# Caprolactam leaving a nylon slab: the partition ratio in the Biot number

## The wrong attempt

**Student:** The following attempt is wrong, but I cannot see where. I model a nylon component as a slab $0\le x\le L$, sealed at $x=0$ and open to clean air at $x=L$. It starts with a uniform caprolactam concentration $c_0$. The temperature is fixed, the diffusivity $D$ is constant, and there is no reaction:

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad \frac{\partial c}{\partial x}(0,t)=0,\qquad c(x,0)=c_0. \tag{1}$$

**Lecturer:** State your premises for the air, and your parameters.

**Student:** The gas film stores nothing and carries the outward flux $J=hc_g$. Here $h$ is the constant air transfer velocity and $c_g$ the gas concentration next to the surface; beyond the film the concentration is zero. At the surface, polymer and gas are in equilibrium with a constant partition ratio $K=c(L,t)/c_g$. Both concentrations are masses per unit volume.

The thickness is 1 mm. I assume $D$ = 1.0 × 10⁻¹³ m²/s, $h$ = 2 mm/s, $K$ = 1.0 × 10⁸ and $c_0$ = 1 kg/m³, so all numbers below belong to this model and are not data on nylon.

At the open face I equate the diffusive flux to the flux through the film:

$$-D\frac{\partial c}{\partial x}(L,t)=h\,c(L,t).\qquad\textbf{(wrong)} \tag{2}$$

Put $u=c/c_0$, $z=x/L$ and $\theta=Dt/L^2$. For a surface condition $-\partial u/\partial z=Bu$, with Biot number $B$, separation of variables gives the retained fraction

$$f=\sum_{n=1}^{\infty}\frac{2B^2\,e^{-b_n^2\theta}}{b_n^2\,(b_n^2+B^2+B)},\qquad b_n\tan b_n=B, \tag{3}$$

where the $b_n$ are the positive roots in ascending order. Equation (2) tells me to use for $B$ the value $B_{\rm w}=hL/D$ = 2.00 × 10⁷. My wrong answer is that the slab loses 57.2 % of its load in 30 days, and half of it in 22.8 days.

## The symptom

**Lecturer:** What is the largest gas concentration that the slab can sustain at its surface?

**Student:** There is no source and the open face loses material, so the maximum principle gives $c\le c_0$. Hence $c_g\le c_0/K$, which is 1.00 × 10⁻⁸ kg/m³.

**Lecturer:** Then the film sets a ceiling on the flux. Integrating it over time and dividing by the initial load per area, $c_0L$, gives a ceiling on the loss:

$$J\le\frac{hc_0}{K},\qquad 1-f\le\frac{ht}{KL}. \tag{4}$$

The flux cannot exceed 2.00 × 10⁻¹¹ kg/(m² s), and the loss in 30 days cannot exceed 5.18 %. Your loss is 11.0 times what the air can carry away.

**Student:** But my Biot number is dimensionless, and my curve falls from one to zero.

**Lecturer:** $K$ is dimensionless too, so a check of units cannot reveal its absence. Let $K$ grow without bound at fixed $t$. By (4) the loss tends to zero, yet your curve does not move, because it contains no $K$.

## The faulty line

**Student:** Equation (2) says that the flux is continuous at the surface. Surely that is true.

**Lecturer:** The flux is continuous, but the concentration jumps by the factor $K$. You multiplied $h$ by the concentration in the polymer, whereas your own film law contains the concentration in the gas. Substituting $c_g=c(L,t)/K$ mends the line:

$$-D\frac{\partial c}{\partial x}(L,t)=\frac{h}{K}\,c(L,t),\qquad B=\frac{hL}{DK}. \tag{5}$$

Referred to the polymer concentration, the internal resistance is $L/D$ and the film resistance is $K/h$. Their ratio is $B$ = 0.200. You made the film resistance too small by the factor $K$.

## The mended derivation

**Student:** Why should I still trust the series?

**Lecturer:** Derive it from (1) and (5). In scaled variables,

$$\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial z^2},\qquad \frac{\partial u}{\partial z}(0,\theta)=0,\qquad -\frac{\partial u}{\partial z}(1,\theta)=Bu(1,\theta).$$

The modes $\cos(bz)\,e^{-b^2\theta}$ satisfy the equation and the sealed-face condition. The open face requires $b\sin b=B\cos b$. For $B>0$ there is one root $b_n$ between $(n-1)\pi$ and $(n-\tfrac12)\pi$ for each $n\ge1$.

**Student:** Those roots are not evenly spaced. Are the cosines still orthogonal?

**Lecturer:** Direct integration gives

$$(b_m^2-b_n^2)\int_0^1\cos(b_mz)\cos(b_nz)\,dz=\cos b_m\cos b_n\,(b_m\tan b_m-b_n\tan b_n),$$

and the last bracket is $B-B=0$. By the Sturm–Liouville theorem they are also complete. The root condition gives $\sin^2b_n=B^2/(b_n^2+B^2)$ and $\sin b_n\cos b_n=Bb_n/(b_n^2+B^2)$, so

$$I_n=\int_0^1\cos(b_nz)\,dz=\frac{\sin b_n}{b_n},\qquad N_n=\int_0^1\cos^2(b_nz)\,dz=\frac{b_n^2+B^2+B}{2(b_n^2+B^2)}.$$

Expanding the initial state $u=1$ yields

$$u=\sum_{n=1}^\infty\frac{I_n}{N_n}\cos(b_nz)\,e^{-b_n^2\theta}.$$

The retained fraction is the average of $u$ over the slab, which brings a second factor $I_n$:

$$f=\sum_{n=1}^\infty p_ne^{-b_n^2\theta},\qquad p_n=\frac{I_n^2}{N_n}=\frac{2B^2}{b_n^2\,(b_n^2+B^2+B)}. \tag{6}$$

This is (3), now with $B=hL/(DK)$. The mass balance gives the emitted flux,

$$J=-c_0L\frac{df}{dt}=\frac{c_0D}{L}\sum_{n=1}^\infty p_nb_n^2\,e^{-b_n^2\theta}. \tag{7}$$

**Student:** How many terms do I need?

**Lecturer:** The weights are positive and sum to one, and $b_5>4\pi$. After four terms the remainder of $f$ is therefore below $e^{-16\pi^2\theta}$, which is 3.2 × 10⁻¹⁴ at the earliest time in the following comparison. We use four.

## The size of the error

**Student:** Evaluating (6) and (7) with each Biot number, I get:

| Quantity in the model | Wrong, $hL/D$ | Mended, $hL/(DK)$ |
|---|---|---|
| Biot number | 2.00 × 10⁷ | 0.200 |
| First root $b_1$ | 1.57 | 0.433 |
| Time to lose half the load, days | 22.8 | 428 |
| Loss after 30 days, % | 57.2 | 4.81 |
| Retained after 365 days, % | 0.0338 | 55.3 |
| Flux at 30 days, kg/(m² s) | 1.06 × 10⁻¹⁰ | 1.79 × 10⁻¹¹ |
| Flux at 365 days, kg/(m² s) | 8.35 × 10⁻¹⁴ | 1.04 × 10⁻¹¹ |

The mended values respect both ceilings in (4). My half-time was too short by a factor of 18.8. But I overestimated the emission, so was I not on the safe side for contamination?

**Lecturer:** At 30 days your flux is too high by a factor of 5.93. Both fluxes integrate to the same load $c_0L$, however, so an early excess forces a later deficit. At 365 days your flux is too low by a factor of 124, and the slab you consider depleted still holds more than half its caprolactam.

The two flux curves cross at about 120 days, as you see when (7) is plotted against time for the same slab with $B$ = 0.200 and with your $B_{\rm w}$ = 2.00 × 10⁷. Your curve starts far above the film ceiling $hc_0/K$ and, after the crossing, falls ever further below the mended one. The mended flux stays under the ceiling throughout and declines only slowly.

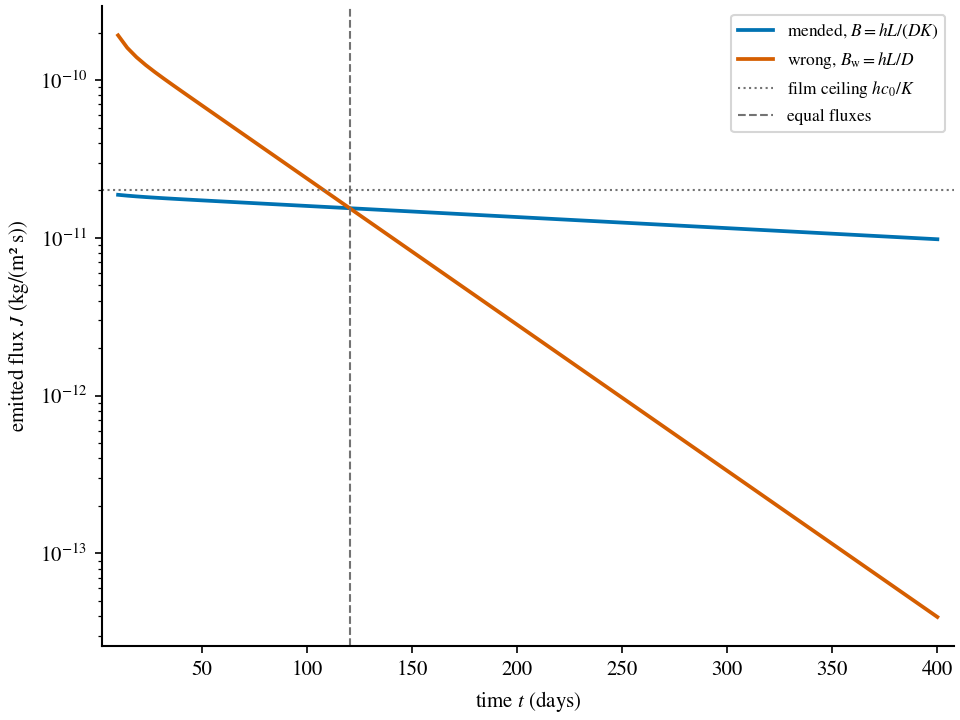

**Student:** With so small a diffusivity, I still expect diffusion to set the time scale.

**Lecturer:** Compute the mean emission time, $\bar t=\int_0^\infty t\,(-df/dt)\,dt=\int_0^\infty f\,dt$. Define $W(x)=\int_0^\infty c\,dt$. Since $c$ decays to zero, integrating (1) and (5) over time gives $DW''=-c_0$, $W'(0)=0$ and $-DW'(L)=hW(L)/K$. Thus

$$W=\frac{c_0(L^2-x^2)}{2D}+\frac{Kc_0L}{h},\qquad \bar t=\frac{1}{c_0L}\int_0^LW\,dx=\frac{L^2}{3D}+\frac{KL}{h}. \tag{8}$$

Diffusion contributes 38.6 days and the film 579 days, so the film accounts for 93.8 % of the total.

**Student:** My wrong mean time $\bar t_{\rm w}$ has $L/h$ for the second term. Then

$$\frac{\bar t}{\bar t_{\rm w}}=\frac{B+3}{B+3/K}.$$

For $K>1$ this ratio exceeds one by less than $3/B$, so the slip changes the mean time little when the mended Biot number is large.

**Lecturer:** Yes, and a large $hL/D$ does not establish that condition. In this model $hL/D$ is 2.00 × 10⁷ while $B$ is 0.200. The mean emission time is 617 days instead of your 38.6 days: omitting $K$ shortened it by a factor of 16.0.